# Does bulk charge in the gate oxide spoil my work function from a straight-line fit?

**Question.** I have flat-band voltages $V_{FB}$ for a model metal–oxide–semiconductor stack with a single high-permittivity gate oxide, at six evenly spaced thicknesses $t$. The readings are made up for this exercise and rounded to the last digit shown:

| $t$ (nm) | $V_{FB}$ (V) |
|---|---|
| 5 | 0.618 |
| 8 | 0.593 |
| 11 | 0.560 |
| 14 | 0.523 |
| 17 | 0.482 |
| 20 | 0.432 |

Each reading has an independent error of zero mean and standard deviation $\sigma$ = 0.001 V, rounding included. The thicknesses count as error-free. I assume a relative permittivity of 15, with a relative standard uncertainty of 5%, and a substrate work function of 4.10 eV, taken as fixed.

I fitted a straight line and read the effective work function of the gate from its intercept. But the oxide may hold a uniform charge density as well as charge at its interface with the semiconductor. How wrong is my intercept, what are the two charges, and how far can I trust the answers?

---

**Answer.** Your line puts the intercept too high by 0.040 V. The curvature of the same data gives the correction, and the permittivity drops out of it.

## What the model predicts

Let $x$ run from the gate ($x=0$) to the semiconductor ($x=t$). The oxide has permittivity $\varepsilon$, uniform charge density $\rho$ and a sheet charge $Q_i$ per area at $x=t$. Assume that $\rho$, $Q_i$ and the gate's effective work function are the same in all six samples.

At flat band the field in the semiconductor is zero, so Gauss's law gives the field in the oxide:

$$E(x)=-\frac{Q_i+\rho\,(t-x)}{\varepsilon}.$$

The gate potential relative to the semiconductor gains $\int_0^t E\,dx$ from this charge. Hence

$$V_{FB}(t)=V_0-\frac{Q_i}{\varepsilon}\,t-\frac{\rho}{2\varepsilon}\,t^2,\qquad V_0=\frac{W_{\rm eff}-W_s}{e}.$$

Here $W_{\rm eff}$ is the effective work function of the gate, including any thickness-independent dipole step, $W_s$ is that of the substrate, and $e>0$ is the elementary charge. Interface charge tilts the plot; bulk charge bends it.

## What a straight line does to the parabola

Write $s=t-\bar t$, where $\bar t$ is the mean thickness, and let $M$ be the mean of $s^2$. For thicknesses placed symmetrically about $\bar t$, the sums of $s$ and $s^3$ vanish. The functions $1$, $s$ and $s^2-M$ are then orthogonal over the data, and the least-squares parabola is

$$V=\bar V+\beta s+\gamma\,(s^2-M),$$

$$\beta=\frac{\sum s_iV_i}{\sum s_i^2},\qquad \gamma=\frac{\sum p_iV_i}{\sum p_i^2},\qquad p_i=s_i^2-M.$$

Because of the orthogonality, the least-squares line is the same expression without its last term. Setting $t=0$, that is $s=-\bar t$, gives the two intercepts:

$$A_{\rm line}=\bar V-\beta\bar t,\qquad V_0=A_{\rm line}+\gamma\,(\bar t^{\,2}-M).$$

Comparing the $t^2$ terms gives $\gamma=-\rho/(2\varepsilon)$, so

$$A_{\rm line}-V_0=\frac{\rho}{2\varepsilon}\,(\bar t^{\,2}-M).$$

For $n$ evenly spaced thicknesses from $a$ to $b$, endpoints included,

$$M=\frac{(b-a)^2}{12}\,\frac{n+1}{n-1}.$$

As $n\to\infty$ the thicknesses fill the interval uniformly, and the intercept error becomes

$$\boxed{A_{\rm line}-V_0=+\frac{\rho\,(a^2+4ab+b^2)}{12\,\varepsilon}}$$

Positive bulk charge therefore makes the fitted work function too large. For your six samples, use the finite-$n$ form.

## Inferring the parameters

Your data have $\bar t$ = 12.5 nm and $M$ = 26.25 nm². The sums give

- $\bar V$ = 0.5347 V
- $\beta$ = −0.01238 V/nm
- $\gamma$ = −3.12 × 10⁻⁴ V/nm²

The straight line has intercept 0.6894 V. The correction $\gamma(\bar t^{\,2}-M)$ is -0.0405 V, which leaves $V_0$ = 0.6489 V. With the inferred $\rho$, the boxed continuous formula would give an error of 0.0428 V instead of the 0.0405 V that belongs to six points.

Below the thinnest sample, the straight line climbs further and further above the parabola, until at $t=0$ the gap is the intercept error of 0.0405 V. Both curves are least-squares fits to your six readings, shown as points, and both are extrapolated from $t$ = 5 nm down to zero thickness.

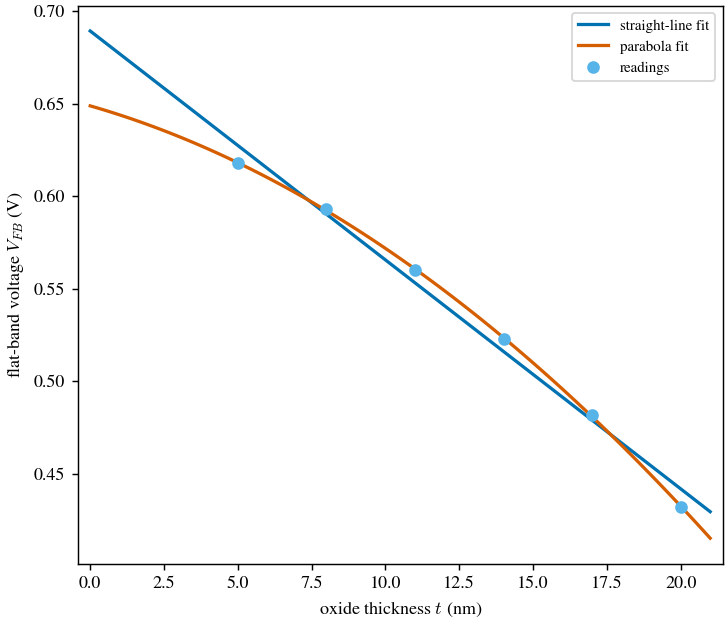

The charges follow from the coefficients of $t^2$ and $t$:

$$\rho=-2\varepsilon\gamma,\qquad Q_i=-\varepsilon\,(\beta-2\gamma\bar t).$$

They correspond to $\rho/e$ = 5.16 × 10¹⁷ cm⁻³ and $Q_i/e$ = 3.81 × 10¹¹ cm⁻².

The line misreads the interface charge too. Its slope gives $-\varepsilon\beta=Q_i+\rho\bar t$, or 1.03 × 10¹² cm⁻² after division by $e$: the bulk charge of a film of mean thickness has been added to the interface.

**Is the curvature real?** Divide the sum of squared residuals by $\sigma^2$. If a model holds, the expected value of this $\chi^2$ is the number of data minus the number of fitted coefficients.

| Fit | $\chi^2$ | Expected if the model holds |
|---|---|---|
| line | 296 | 4 |
| parabola | 3.0 | 3 |

The line misses its expected value by a wide margin, while the parabola agrees with its own.

## How the data errors carry through

Each fitted coefficient is a weighted sum of the readings. For independent errors of equal variance, two such sums have covariance $\sigma^2$ times the sum of the products of their weights. The weights of $\bar V$, $\beta$ and $\gamma$ are orthogonal, so their errors are uncorrelated:

$$\sigma_{\bar V}^2=\frac{\sigma^2}{n},\qquad \sigma_\beta^2=\frac{\sigma^2}{\sum s_i^2},\qquad \sigma_\gamma^2=\frac{\sigma^2}{\sum p_i^2}.$$

Inserting these into the expression for $V_0$ gives

$$\sigma_{V_0}^2=\sigma^2\left[\frac1n+\frac{\bar t^{\,2}}{\sum s_i^2}+\frac{(\bar t^{\,2}-M)^2}{\sum p_i^2}\right].$$

The first two terms alone are the variance of $A_{\rm line}$. They give a standard deviation of 0.0011 V, against 0.0026 V for $V_0$. The curvature term supplies more than four fifths of the variance of $V_0$: this is the price of removing the bias. The trade pays here, because the bias is more than thirty times the random error of the line's intercept.

For the coefficient of $t$, which I call $c_1=\beta-2\gamma\bar t$,

$$\sigma_{c_1}^2=\sigma^2\left[\frac{1}{\sum s_i^2}+\frac{4\bar t^{\,2}}{\sum p_i^2}\right].$$

Both charges are proportional to $\varepsilon$. To first order, with the permittivity error independent of the voltage errors and $u_\varepsilon$ its relative standard uncertainty,

$$\left(\frac{\sigma_\rho}{\rho}\right)^2=\left(\frac{\sigma_\gamma}{\gamma}\right)^2+u_\varepsilon^2,\qquad \left(\frac{\sigma_{Q_i}}{Q_i}\right)^2=\left(\frac{\sigma_{c_1}}{c_1}\right)^2+u_\varepsilon^2.$$

$V_0$ contains no $\varepsilon$, so the permittivity error does not reach the work function.

## Result

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| $\rho/e$ (cm⁻³) | 5.16 × 10¹⁷ | 4.0 × 10¹⁶ |
| $Q_i/e$ (cm⁻²) | 3.81 × 10¹¹ | 4.3 × 10¹⁰ |
| $V_0$ (V) | 0.6489 | 0.0026 |
| $W_{\rm eff}$ (eV) | 4.7489 | 0.0026 |

The straight line would have given $W_{\rm eff}$ = 4.7894 eV. These values belong to the model stack, with its assumed permittivity and substrate work function.